# Mean gross dies per wafer over all grid offsets

**What is counted.** The usable part of the wafer is a closed disc of radius $R$ centred at the origin, with no flat or notch. The dies are the cells of a rectangular grid with pitch $w$ along $x$ and pitch $h$ along $y$, so any scribe lane is included in $w$ and $h$. A die counts when its whole cell lies in the disc. The die centres are at $(u+iw,\;v+jh)$, where $i$ and $j$ run over all integers and $(u,v)$ is the grid offset. The gross die count at that offset is $N(u,v)$.

We take the diagonal of a die to be shorter than the diameter of the disc,

$$w^2+h^2<4R^2, \tag{1}$$

and write $a=w/2$ and $b=h/2$ for the half-sides.

**What is averaged.** Shifting the grid by a whole pitch in either direction reproduces it. Every layout is therefore represented by an offset in the cell $0\le u<w$, $0\le v<h$. The mean $\bar N$ is defined with a uniform probability density $1/(wh)$ on this cell.

**Why the mean of an integer count is an area.** Let $K$ be the set of centres for which a die lies wholly in the disc, and let $A$ be its area. Let $\chi(x,y)$ equal 1 on $K$ and 0 elsewhere. Then

$$N(u,v)=\sum_{i,j}\chi(u+iw,\;v+jh).$$

Because $K$ is bounded, finitely many terms contribute, and the sum can be taken outside the average. In term $(i,j)$ substitute $x=u+iw$ and $y=v+jh$:

$$\bar N=\frac1{wh}\sum_{i,j}\int_{iw}^{(i+1)w}\!\int_{jh}^{(j+1)h}\chi(x,y)\,dy\,dx=\frac{A}{wh}. \tag{2}$$

The last step holds because the rectangles of integration cover the plane without gaps or overlaps, so their integrals add up to the integral of $\chi$ over the plane. The argument uses the linearity of the mean. It needs no independence between neighbouring dies and no assumption that the dies are small.

**Which centres are allowed.** A disc is convex, so it contains a rectangle if and only if it contains the four corners. For a die centred at $(x,y)$, the corner farthest from the origin has coordinates of magnitude $|x|+a$ and $|y|+b$. The four conditions thus reduce to one:

$$(|x|+a)^2+(|y|+b)^2\le R^2. \tag{3}$$

In the first quadrant the boundary of $K$ is an arc of radius $R$ centred at $(-a,-b)$, and the other quadrants hold its mirror images. Setting $y=0$ or $x=0$ in (3) gives the half-widths of $K$ along the axes:

$$x_K=\sqrt{R^2-b^2}-a,\qquad y_K=\sqrt{R^2-a^2}-b.$$

Both are positive by (1).

**The area, by removing two strips.** By symmetry $A$ is four times the area of $K$ in the first quadrant. There the translation $X=x+a$, $Y=y+b$ preserves area and turns that part of $K$ into

$$X\ge a,\qquad Y\ge b,\qquad X^2+Y^2\le R^2.$$

This is a quarter disc from which the strips $0\le X<a$ and $0\le Y<b$ have been removed. A strip of width $t$ along a straight edge of the quarter disc has area

$$F(t)=\int_0^t\sqrt{R^2-X^2}\,dX=\frac12\left[t\sqrt{R^2-t^2}+R^2\arcsin\frac tR\right].$$

The integral follows from the substitution $X=R\sin\varphi$, which turns the integrand into $R^2\cos^2\varphi$.

The two strips overlap in the rectangle $0\le X<a$, $0\le Y<b$. Condition (1) says that $a^2+b^2<R^2$, so this rectangle lies entirely inside the quarter disc and the overlap has area $ab$. Subtracting both strips removes it twice, and it must be restored once:

$$\frac A4=\frac{\pi R^2}{4}-F(a)-F(b)+ab.$$

With the abbreviations $s_w=\sqrt{R^2-w^2/4}$ and $s_h=\sqrt{R^2-h^2/4}$, equation (2) becomes

$$\bar N=\frac1{wh}\left[\pi R^2-2R^2\left(\arcsin\frac{w}{2R}+\arcsin\frac{h}{2R}\right)-w s_w-h s_h+wh\right]. \tag{4}$$

This closed form holds throughout the range (1). At the end of that range, where $w^2+h^2=4R^2$, we have $s_w=h/2$ and $s_h=w/2$, and the two arcsines add up to $\pi/2$. The bracket then vanishes, in agreement with (3), which leaves the origin as the single allowed centre.

**The expansion, with its remainder kept.** Put $s=\sqrt{R^2-X^2}$. From $X^2=R^2-s^2$ follow the two identities

$$R-\frac{X^2}{2R}-s=\frac{(R-s)^2}{2R},\qquad R-s=\frac{X^2}{R+s}.$$

Inserting the second into the first gives

$$s=R-\frac{X^2}{2R}-\frac{X^4}{2R(R+s)^2}.$$

Integrate from $0$ to $w/2$ and multiply by 4:

$$4F(w/2)=2Rw-\frac{w^3}{12R}-\rho(w),\qquad \rho(w)=\frac2R\int_0^{w/2}\frac{X^4}{(R+s)^2}\,dX.$$

The same relation holds with $h$ in place of $w$. Since $A=\pi R^2-4F(w/2)-4F(h/2)+wh$, the mean count is

$$\boxed{\;\bar N=\frac1{wh}\left[\pi R^2-2R(w+h)+wh+\frac{w^3+h^3}{12R}+\rho(w)+\rho(h)\right].\;} \tag{5}$$

Each strip depends on one side of the die. The overlap term $wh$ is therefore the one term in the bracket that contains both sides, at any order of the expansion.

**How large the remainder is.** On the interval of integration $s_w\le s\le R$, and the integral of $X^4$ over that interval is $w^5/160$. Replacing $s$ in the denominator by its largest and its smallest value gives

$$\frac{w^5}{320R^3}\le\rho(w)\le\frac{w^5}{80R\,(R+s_w)^2}, \tag{6}$$

and likewise for $\rho(h)$. The remainder is positive, so the first four terms of (5) underestimate the mean. The ratio of the two bounds tends to 1 as $w/R\to0$, which identifies the next term in the bracket as $(w^5+h^5)/(320R^3)$.

**Why the edge term contains no $\pi$.** Write a die centre in polar coordinates $(r,\theta)$ and define

$$d(\theta)=a|\cos\theta|+b|\sin\theta|.$$

This is the distance by which the die reaches beyond its centre, measured along the radial direction. Condition (3) becomes $r^2+2rd+a^2+b^2\le R^2$. By (1) the associated quadratic has one positive root, which is the boundary of $K$:

$$r_K(\theta)=\sqrt{R^2-(a^2+b^2-d^2)}-d.$$

To first order in the die size, $r_K=R-d$. The area $A=\tfrac12\int_0^{2\pi}r_K^2\,d\theta$ then falls short of $\pi R^2$ by

$$R\int_0^{2\pi}d(\theta)\,d\theta=4R(a+b)=2R(w+h),$$

because $|\cos\theta|$ and $|\sin\theta|$ each integrate to 4 over a full turn. To this order the excluded rim has mean depth $(w+h)/\pi$, and this $\pi$ cancels the one in the circumference $2\pi R$.

Dividing by $wh$ expresses the loss in dies:

$$\frac{2R(w+h)}{wh}=\frac{2R}{w}+\frac{2R}{h}. \tag{7}$$

The argument of (2), applied in one dimension, shows that $2R/w$ is the mean number of grid lines of spacing $w$ that cross the disc. Likewise $2R/h$ is the mean number of lines of spacing $h$. The leading edge loss is thus one die for each grid line that crosses the disc.

**Why the die area does not fix the count.** Hold $S=wh$ fixed and let $\lambda=w/h$, so that $w=\sqrt{S\lambda}$ and $h=\sqrt{S/\lambda}$. The term $\pi R^2/S$ is unchanged, while the edge loss (7) becomes

$$\frac{2R}{\sqrt S}\left(\sqrt\lambda+\frac1{\sqrt\lambda}\right).$$

This is the edge loss of a square die of the same area multiplied by

$$g=\frac12\left(\sqrt\lambda+\frac1{\sqrt\lambda}\right)=1+\frac12\left(\lambda^{1/4}-\lambda^{-1/4}\right)^2\ge1.$$

The square also gives the largest mean in the full expression (4). The derivative of $4F(w/2)$ with respect to $w$ is $2s_w$. At fixed $S$ we have $dw/d\ln\lambda=w/2$ and $dh/d\ln\lambda=-h/2$, so

$$\frac{dA}{d\ln\lambda}=-(w s_w-h s_h).$$

Both products are positive, so their difference has the sign of the difference of their squares:

$$(w s_w)^2-(h s_h)^2=(w^2-h^2)\left(R^2-\frac{w^2+h^2}{4}\right).$$

The last factor is positive by (1). Hence $\bar N$ rises with $\lambda$ for $w<h$ and falls for $w>h$, and its maximum at fixed die area is at $w=h$.

**What the mean says about a single layout.** The count cannot lie below its mean at every offset, nor above it at every offset. Since it is an integer, some offset gives at least $\lceil\bar N\rceil$ dies and some offset gives at most $\lfloor\bar N\rfloor$. Here $\lceil\cdot\rceil$ and $\lfloor\cdot\rfloor$ denote rounding up and down.

A particular layout can be counted column by column. By (3), a die in column $i$ fits when $|v+jh|\le L_i$, where

$$L_i=\sqrt{R^2-\left(|u+iw|+\frac w2\right)^2}-\frac h2.$$

The allowed integers $j$ run from $-\lfloor(L_i+v)/h\rfloor$ to $\lfloor(L_i-v)/h\rfloor$. Therefore

$$N(u,v)=\sum_i\left(\left\lfloor\frac{L_i-v}{h}\right\rfloor+\left\lfloor\frac{L_i+v}{h}\right\rfloor+1\right), \tag{8}$$

where the sum covers the columns for which $L_i$ is real and non-negative.

**Numerical illustration: display drivers.** A silicon wafer of diameter 200 mm carries display drivers of length $w$ = 20 mm and width $h$ = 1.5 mm, taken as the grid pitches. We model the usable region as a full disc with an assumed edge exclusion of 3 mm, so that $R$ = 97 mm and (1) is satisfied. The set of allowed centres has half-widths $x_K$ = 87.0 mm and $y_K$ = 95.7 mm. The terms of (5) for this model are:

| Term | Contribution to $\bar N$ |
|---|---|
| Area ratio, $\pi R^2/(wh)$ | 985.308 |
| Edge loss, $-2R(w+h)/(wh)$ | −139.033 |
| Overlap of the strips, $wh/(wh)$ | +1 |
| Cubic term, $(w^3+h^3)/(12Rwh)$ | +0.229 |
| Sum of the four terms | 847.504 |

By (6), the remainder adds between 3.652 × 10⁻⁴ and 3.672 × 10⁻⁴ of a die. The closed form (4) exceeds the four-term sum by 3.666 × 10⁻⁴, which lies between these bounds, and gives $\bar N$ = 847.5.

Some offset therefore yields at least 848 whole dies. The direct count (8) gives 864 dies at the offset $(0,h/2)$ and 828 at $(w/2,h/2)$, one on each side of the mean. Averaging (8) over the midpoints of a 20 by 8 subdivision of the offset cell gives 847.7, within one part in a thousand of (4).

Of the leading edge loss, 129.3 dies belong to the grid lines of spacing $h$ and 9.7 to those of spacing $w$. The aspect ratio $\lambda$ = 13.3 makes this loss $g$ = 1.96 times that of a square die of the same area, whose side is 5.48 mm. For that square die, (4) gives a mean of 915.5. The elongated driver, with its mean of 847.5 gross dies per wafer, thus gives up 68.0 dies, or 7.4 percent of the square-die count, through its shape.

How many dies does any other shape of the same area give? The plot shows $\bar N$ against $\lambda$ at fixed $S$ = 30 mm² and $R$ = 97 mm: the mean peaks at the square, still below the area ratio of 985.3, and falls symmetrically on either side on the logarithmic axis. The area ratio minus the edge loss (7) lies just below the closed form (4) throughout the range shown, so the grid lines that cross the disc account for nearly all of the dependence on shape.

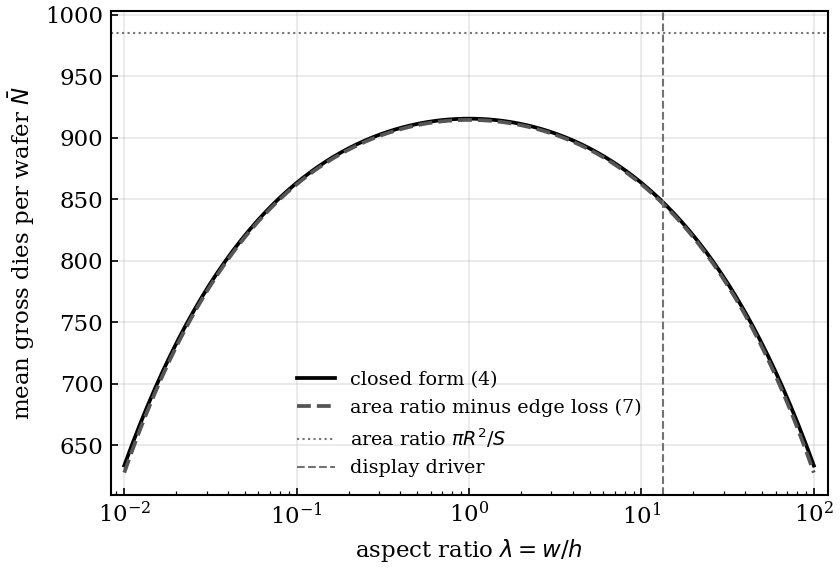

